Dear colleague,

The photon-noise bound for your alignment signal assumes that the scan position of every detected photon is known. Your detector reports something coarser: the number of photons collected in each sampling interval. Below I locate this assumption in the derivation, remove it, and work out what it costs for your 1.14 µm seventh-order signal with 10⁸ photons.

## The bound and its premises

Let $x$ be the scan position and $x_0$ the mark position. The orders $+7$ and $-7$ of a mark of pitch $g$ carry phases $\pm 2\pi\cdot 7x/g$, so their interference repeats after $P=g/14$. This $P$, measured in mark displacement, is the signal period. I use the phases $\theta=2\pi x/P$ and $\varphi=2\pi x_0/P$, and write $u=\theta-\varphi$ for the distance from a bright fringe.

The premises are these:

- The scan runs at constant speed over a whole number of periods.
- The $N$ detected photons are independent, and each has a phase density proportional to $1+V\cos u$.
- The period $P$ and the contrast $V$ are known, with $0<V<1$. The value $V=1$ is reached as a limit.
- A coarse reading has already told us which period contains $x_0$, and the estimate is unbiased for mark positions near the true one.
- Photon statistics are the sole source of noise.

The sensitivity of one photon to the mark position is its score, the derivative of the log density with respect to $\varphi$:

$$s(u)=\frac{V\sin u}{1+V\cos u}.$$

The Fisher information per photon is the mean of $s^2$,

$$J=\frac{1}{2\pi}\int_0^{2\pi}\frac{V^2\sin^2u}{1+V\cos u}\,du .$$

With $q=\sqrt{1-V^2}$, the integrand can be rewritten as

$$\frac{V^2\sin^2u}{1+V\cos u}=1-V\cos u-\frac{q^2}{1+V\cos u}.$$

The mean of $1/(1+V\cos u)$ over a period is $1/q$, so $J=1-q$. The Cramér–Rao inequality for $N$ independent photons, converted from phase to length, gives

$$\sigma\ \ge\ \sigma_\infty=\frac{P}{2\pi\sqrt{N\left[1-\sqrt{1-V^2}\right]}} .$$

At $V=1$ this is $P/(2\pi\sqrt N)$. For small $V$, $J\to V^2/2$ and the bound grows as $\sqrt2\,P/(2\pi V\sqrt N)$.

## Where the assumption enters

It enters in the integral for $J$. Integrating $s^2$ over a continuous $u$ credits each photon with the score at its own position. If photons are merely counted in intervals, all photons in one interval are indistinguishable, and each can be credited with no more than the mean score of that interval.

So let the detector divide each period into $K\ge2$ equal intervals, with $K$ an integer and no dead time between them. The phase width of an interval is $\delta=2\pi/K$. Averaging the fringe over an interval centred at $u_k$ gives

$$\frac1\delta\int_{u_k-\delta/2}^{u_k+\delta/2}(1+V\cos u)\,du=1+VS\cos u_k,\qquad S=\frac{\sin(\pi/K)}{\pi/K}.$$

The counts therefore follow a fringe of reduced contrast $a=VS$, read at $K$ points per period. Their information per photon is a sum in place of the integral:

$$J_K=\frac1K\sum_{k=0}^{K-1}\frac{a^2\sin^2u_k}{1+a\cos u_k}.$$

## The sum in closed form

Measure phase from the dark fringe by setting $u_k=\pi+w_k$, with $w_k=\chi+2\pi k/K$. Here $\chi$ is the offset of one interval's centre from the dark fringe. Define $q_a=\sqrt{1-a^2}$ and $r=(1-q_a)/a$. Each term of the sum is then

$$1+a\cos w_k-\frac{q_a^2}{1-a\cos w_k},$$

and the last fraction has the Fourier series

$$\frac{1}{1-a\cos w}=\frac1{q_a}\left(1+2\sum_{n=1}^{\infty}r^n\cos nw\right).$$

Averaging over the $K$ equally spaced points removes the term $a\cos w_k$ and every harmonic whose index $n$ is not a multiple of $K$. The remaining geometric series sums to

$$J_K=1-q_a\,\frac{1-\rho^2}{1-2\rho\cos K\chi+\rho^2},\qquad \rho=r^K .$$

Sampling thus does two things. It lowers the contrast from $V$ to $VS$, and it makes the information depend on where the dark fringe falls relative to the interval edges.

## The first correction

Fix $V<1$ and let $K$ grow. Since $a<V$ and $r$ increases with $a$, $r$ stays below $(1-q)/V$, which is less than 1. The offset-dependent part therefore falls exponentially with $K$ and contributes to no power of $1/K$. The leading correction comes from the contrast. With $S^2=1-\delta^2/12+\dots$,

$$q_a=\sqrt{q^2+\frac{V^2\delta^2}{12}+\dots}=q+\frac{V^2\delta^2}{24\,q}+\dots$$

Because $V^2=(1-q)(1+q)$, the relative loss of information is $\delta^2(1+q)/(24q)$. The bound varies as the inverse square root of the information, so it rises by half of that fraction:

$$\boxed{\ \frac{\sigma_K}{\sigma_\infty}=1+\frac{\pi^2}{12K^2}\left(1+\frac1{\sqrt{1-V^2}}\right)+\dots\ }$$

The relative correction does not contain $N$. More photons lower both bounds by the same factor and leave their ratio unchanged. The correction does grow with contrast, from $(\pi^2/6)/K^2$ as $V\to0$ to a divergent coefficient as $V\to1$.

## Why the dark fringe matters

The same loss can be found from the scores. Replacing individual scores by interval means discards the variance of $s$ within each interval. For a narrow interval that variance is $s'(u)^2\delta^2/12$, with

$$s'(u)=\frac{V(\cos u+V)}{(1+V\cos u)^2}.$$

Weighting by the photon density gives the mean

$$\frac1{2\pi}\int_0^{2\pi}\frac{V^2(\cos u+V)^2}{(1+V\cos u)^3}\,du=\frac{V^2}{2\sqrt{1-V^2}},$$

which, multiplied by $\delta^2/12$, reproduces the loss $V^2\delta^2/(24q)$.

The integrand shows where the loss arises. It equals $V^2/(1+V)$ at the bright fringe and $V^2/(1-V)$ at the dark one. At the dark fringe the photon density is lowest, proportional to $1-V$, but the score changes sign there with slope $-V/(1-V)$, whose square enters the loss. An interval that straddles the minimum adds positive and negative scores together, and they cancel at least in part.

## Perfect contrast needs its own expansion

At $V=1$ the integrand above becomes $1/(1+\cos u)$, whose integral diverges at the dark fringe. The quadratic law then no longer applies, but the closed form for $J_K$ does. Now $q_a=\sqrt{1-S^2}\to c/K$ with $c=\pi/\sqrt3$, and $\rho\to e^{-c}$, which does not vanish as $K$ grows. Hence

$$\frac{\sigma_K}{\sigma_\infty}=1+\frac{1}{K}\,\frac{c}{2}\,\frac{\sinh c}{\cosh c-\cos K\chi}+\dots$$

The correction is now of first order in $1/K$, and it depends on the offset at that same order. It is largest, $(c/2)\coth(c/2)/K$, when the dark fringe sits at the centre of an interval. It is smallest, $(c/2)\tanh(c/2)/K$, when the dark fringe sits on an edge between two intervals.

## Size in your setting

The period and photon number do not fix the correction; contrast and sampling are also needed. I assume $K=$ 16 intervals per period and a contrast of 0.9, and add an assumed weak fringe of contrast 0.3 for comparison. These results belong to the model with those values. In the table the dark fringe is at the centre of an interval. The column "first correction" uses the leading terms derived above, and "full sum" uses the closed form for $J_K$.

| Contrast $V$ | $\sigma_\infty$ (pm) | First correction (%) | Full sum (%) |
|---|---:|---:|---:|
| 0.3 | 84.5 | 0.658 | 0.661 |
| 0.9 | 24.2 | 1.06 | 1.09 |
| 1 | 18.1 | 7.88 | 8.91 |

At the assumed contrast of 0.9, the bound rises from 24.2 pm to 24.4 pm, an increase of 0.264 pm. The first correction reproduces the increase given by the full sum to within a twentieth of that increase.

At perfect contrast the full sum gives an increase of 8.91 % with the dark fringe at an interval's centre and 4.34 % with it on an edge. Shifting the sampling grid by half an interval therefore changes the bound without any change in photon number. Even in the less favourable position, the perfect fringe has a sampled bound of 19.8 pm, below that of the fringe with contrast 0.9. High contrast makes the bound more sensitive to sampling, but in this example it still gives the lower bound.

The increase at contrast 0.9 falls more steeply at large $K$ than either increase at perfect contrast, as expected for $1/K^2$ against $1/K$. The plot shows the relative increase of the bound against the number of intervals per period, with the dark fringe at an interval's centre for contrast 0.9 and in both positions for $V=1$; only integer $K$ can be realised. With few intervals the first correction for contrast 0.9 lies well below the full sum, and the two merge as $K$ grows, while the two curves for perfect contrast stay apart.

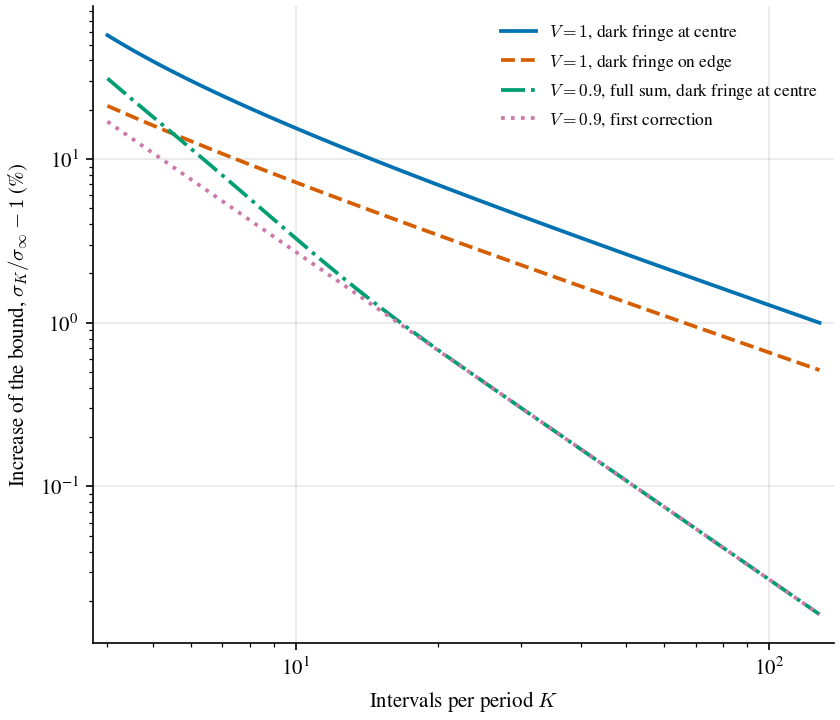

## Choosing the sampling

For $V<1$ the first correction can be turned around. To keep it at or below a fraction $\varepsilon$, choose

$$K\ge\pi\sqrt{\frac{1}{12\,\varepsilon}\left(1+\frac1{\sqrt{1-V^2}}\right)}.$$

With contrast 0.9 and a target of 0.100 %, the right-hand side is 52.1, and $K$ is the next integer above it. This choice holds the total photon number fixed and, as in the premises, adds no noise for each extra reading. 